## Appendix A. How Li diffusion in germanium responds to changes in the migration entropy

### A.1 Question

Dilute lithium interstitials are driven into a germanium crystal at $T_1=$ 600 K. Part of the work of squeezing a Li atom through the saddle point is elastic, and the lattice softens on heating. How do the migration entropy $S_m$, the prefactor $D_0$ and the diffusion coefficient $D$ respond when one of the following is changed and the other stated quantities are kept?

1. The elastic fraction $\lambda$ of the barrier is halved.
2. The shear that controls the elastic work is changed from the $C_{44}$ shear to the $(C_{11}-C_{12})/2$ shear.
3. The migration enthalpy $H_m$ is raised by 0.05 eV.
4. The drive-in temperature is raised from 600 K to 700 K.
5. The melting temperature $T_m$ of the model crystal is lowered to 1000 K.

### A.2 Model and result

**Jumps.** The model places Li on the tetrahedral interstitial sites of the diamond structure. These sites form a second diamond network with the same cubic cell edge $a$. Each site has four neighbours, and the jump vectors from one sublattice are

$$\frac a4(1,1,1),\quad \frac a4(1,-1,-1),\quad \frac a4(-1,1,-1),\quad \frac a4(-1,-1,1).$$

From the other sublattice they have the opposite signs. Let $w$ be the jump rate to one given neighbour. On either sublattice two of the four jumps move the atom by $+a/4$ along $x$ and two by $-a/4$. The motion along $x$ is therefore a symmetric random walk with independent steps of length $a/4$ at the total rate $4w$, and

$$D=\frac12\,(4w)\left(\frac a4\right)^2=\frac{a^2w}{8}.$$

Cubic symmetry gives the same value along every direction. Traps, electric fields and blocking of sites by other Li atoms are left out of the model.

**Barrier.** The jump rate is $w=\nu\exp(-G_m/kT)$, with a temperature-independent attempt frequency $\nu$, the migration free energy $G_m$ and Boltzmann's constant $k$. Pressure is constant. The shear modulus follows the linear law

$$\mu(T)=\mu_0\left(1-\beta\frac{T}{T_m}\right),\qquad \beta=-\frac{d(\mu/\mu_0)}{d(T/T_m)},$$

over the temperatures considered. Here $\mu_0$ is the intercept of this line at $T=0$, and $\beta$ is positive when the crystal softens on heating. Let $G_0$ be the intercept of $G_m$. A fraction $\lambda$ of $G_0$, with $0\le\lambda\le1$, is elastic work proportional to $\mu$; the remainder does not depend on temperature. Then

$$G_m(T)=G_0\left[(1-\lambda)+\lambda\frac{\mu(T)}{\mu_0}\right]=G_0\left(1-\lambda\beta\frac{T}{T_m}\right).$$

The entropy is $S_m=-\partial G_m/\partial T=\lambda\beta G_0/T_m$. The enthalpy is $H_m=G_m+TS_m=G_0$. Replacing $G_0$ by $H_m$ gives Zener's estimate:

$$S_m=\frac{\lambda\beta H_m}{T_m}.$$

The diffusion coefficient becomes

$$D=D_0\,e^{-H_m/kT},\qquad D_0=\frac{a^2\nu}{8}\,e^{S_m/k}.$$

Softening thus raises $D_0$ by the factor $\exp(S_m/k)$ above its value for a barrier with the same $H_m$ and $\nu$ but no migration entropy.

**Two forms for predictions.** Since $\beta/T_m=-(d\mu/dT)/\mu_0$, the estimate can also be written without the melting temperature:

$$S_m=\lambda H_m\,\frac{-d\mu/dT}{\mu_0}.$$

The logarithm of $D$ collects all the parameters to be changed:

$$\ln D=\ln\frac{a^2\nu}{8}-\frac{H_m}{kT}\left(1-\lambda\beta\frac{T}{T_m}\right).$$

**Reference state.** The intercept $\mu_0$ is set equal to the compiled value $C_{44}=$ 67 GPa (Råsander 2015, temperature not stated). This identification is an assumption of the model. The other assumed parameters are:

- migration enthalpy $H_m=$ 0.5 eV
- elastic fraction $\lambda=$ 0.6
- modulus loss $-d\mu/dT=$ 0.01 GPa/K
- melting temperature $T_m=$ 1200 K
- cell edge $a=$ 0.55 nm
- attempt frequency $\nu=$ 10¹³ s$^{-1}$

They give $\beta=$ 0.179 and $S_m=$ 0.520 $k$. The entropy factor is $\exp(S_m/k)=$ 1.68, so that $D_0=$ 0.00636 cm$^2$/s and $D(T_1)=$ 4.01 × 10⁻⁷ cm$^2$/s. These numbers, and the responses below, belong to the model.

### A.3 Change 1: half the elastic fraction

**Reasoning.** With $H_m$ fixed, a smaller elastic fraction leaves less of the barrier to soften. The free-energy barrier at $T_1$ is then higher, so $D$ must fall. The entropy is proportional to $\lambda$ and is halved. The entropy factor in $D_0$ is therefore replaced by its square root. The exponential $\exp(-H_m/kT)$ does not change, so $D$ falls by the same factor as $D_0$ at every temperature covered by the linear law.

**Calculation.** The new entropy is 0.260 $k$, and

$$\frac{D'}{D}=\frac{D_0'}{D_0}=\exp\left(-\frac{S_m}{2k}\right),$$

which equals 0.771.

### A.4 Change 2: another controlling shear

**Reasoning.** For the strain $(e,-e,0)$ along the cube axes, the elastic energy density is $(C_{11}-C_{12})e^2$. The corresponding engineering shear is $2e$, so the modulus for this shear is $C'=(C_{11}-C_{12})/2$. With the compiled values $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (Råsander 2015, temperature not stated), $C'=$ 40.5 GPa, which is smaller than $C_{44}$.

The model now takes $C'$ as the intercept $\mu_0$ and keeps $\lambda$, $H_m$ and the absolute loss $-d\mu/dT$. The lower modulus does not lower the enthalpy, because $H_m$ is held fixed. It does make the same loss per kelvin a larger fraction of $\mu_0$. Hence $\beta$, $S_m$ and $D$ all rise.

**Calculation.** The second form of the estimate gives $S_m'=S_m\,C_{44}/C'$, or 0.860 $k$. The response is

$$\frac{D'}{D}=\frac{D_0'}{D_0}=\exp\left[\frac{S_m}{k}\left(\frac{C_{44}}{C'}-1\right)\right],$$

which equals 1.40.

### A.5 Change 3: a higher migration enthalpy

**Reasoning.** Two effects oppose each other. A larger $H_m$ lowers the Boltzmann factor, but at fixed $\lambda$ and $\beta/T_m$ it also enlarges the elastic work that can soften, and so raises $S_m$ and $D_0$. The sign of the net effect follows from the bracket in $\ln D$. A mechanically stable crystal has $\mu(T)>0$, so $\beta T/T_m<1$. With $\lambda\le1$ the bracket is positive, and $D$ falls. The entropy offsets the fraction $\lambda\beta T/T_m$ of the logarithmic loss.

**Calculation.** For an increase $\Delta H$ in $H_m$,

$$\frac{D_0'}{D_0}=\exp\left(\frac{\lambda\beta\,\Delta H}{kT_m}\right),\qquad
\frac{D'}{D}=\exp\left[-\frac{\Delta H}{kT_1}\left(1-\lambda\beta\frac{T_1}{T_m}\right)\right].$$

The prefactor is multiplied by 1.05, while $D(T_1)$ is multiplied by 0.400. Had $D_0$ been kept at its old value, the second factor would have been 0.380. The offset fraction at $T_1$ is 5.37 %.

### A.6 Change 4: a hotter drive-in

**Reasoning.** Heating raises $D$ for two reasons: more thermal energy is available, and $G_m$ itself becomes smaller. It is tempting to add the second effect to an Arrhenius law that already contains $H_m$. That would count it twice. In the linear model $S_m$ is independent of temperature, so the fall of $G_m$ is already contained in the constant $D_0$. Differentiation confirms this:

$$\frac{d\ln D}{d(1/T)}=-\frac{H_m}{k}.$$

The slope contains the enthalpy, and neither $S_m$ nor $D_0$ responds to the change of temperature.

**Calculation.** The free-energy barrier falls from 0.473 eV to 0.469 eV. The diffusion coefficient changes by

$$\frac{D(T_2)}{D(T_1)}=\exp\left[\frac{H_m}{k}\left(\frac1{T_1}-\frac1{T_2}\right)\right],$$

which equals 3.98. If $G_m(T_1)$ is used in place of $H_m$, the barrier is frozen at its value before heating, and the predicted factor is 3.70, which is too small.

### A.7 Change 5: a lower melting temperature

**Reasoning.** The answer depends on what is kept. If $\beta$ is kept, the same fractional softening is spread over a shorter temperature interval. The modulus then falls more steeply per kelvin, and $S_m$ and $D$ rise. If instead the line $\mu(T)$ is kept in absolute units, the barrier at $T_1$ is unchanged. In that case $\beta$ decreases in proportion to $T_m$, the two changes cancel, and neither $S_m$ nor $D$ responds.

**Calculation.** With $\beta$ kept, the entropy becomes $S_mT_m/T_m'$, or 0.624 $k$, and

$$\frac{D'}{D}=\frac{D_0'}{D_0}=\exp\left[\frac{S_m}{k}\left(\frac{T_m}{T_m'}-1\right)\right],$$

which equals 1.11. With the absolute line kept, $\beta$ becomes 0.149, $S_m$ remains 0.520 $k$, and the ratio is 1.

### A.8 Comparison and drive-in time

Let the initial Li profile and the fixed surface concentrations be the same before and after each change, including the change of temperature. For constant $D$, the Li profile then depends on $D$ and the time $t$ only through the product $Dt$, because neither the diffusion equation written with $Dt$ as its time variable nor these conditions contain $D$ separately. The same Li profile is therefore reached when the drive-in time is multiplied by $D/D'$. Each row below changes the reference state once.

| Change | $S_m'/k$ | $D_0'/D_0$ | $D'/D$ | Time factor |
|---|---:|---:|---:|---:|
| 1. Half the elastic fraction | 0.260 | 0.771 | 0.771 | 1.30 |
| 2. Shear modulus $C'$ | 0.860 | 1.40 | 1.40 | 0.712 |
| 3. Higher $H_m$ | 0.572 | 1.05 | 0.400 | 2.50 |
| 4. Higher temperature | 0.520 | 1 | 3.98 | 0.251 |
| 5a. Lower $T_m$, same $\beta$ | 0.624 | 1.11 | 1.11 | 0.901 |
| 5b. Lower $T_m$, same $\mu(T)$ | 0.520 | 1 | 1 | 1 |

Change 3 shows why the sign of a response in $D_0$ does not fix the sign of the response in $D$: the prefactor rises while the diffusion coefficient falls. In changes 1, 2 and 5 the enthalpy is held fixed, and the two ratios coincide.

Changes 1 and 2 shift the Arrhenius line of the reference state down and up without tilting it, whereas change 3 lowers the line and makes it steeper. The plot shows $D$ on a logarithmic scale against inverse temperature, with $H_m=$ 0.5 eV except in change 3, where it is 0.55 eV; the other parameters not altered by a change keep their reference values. Change 4 is a move to the left along the reference line.

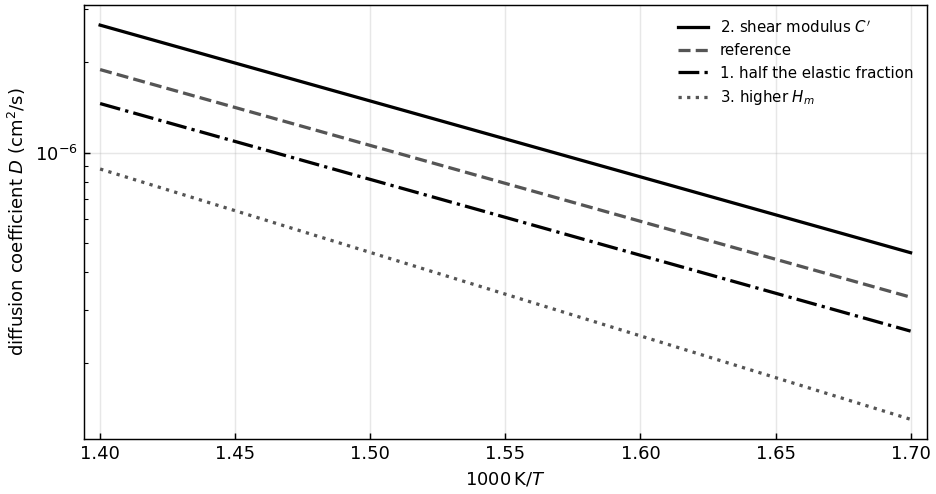

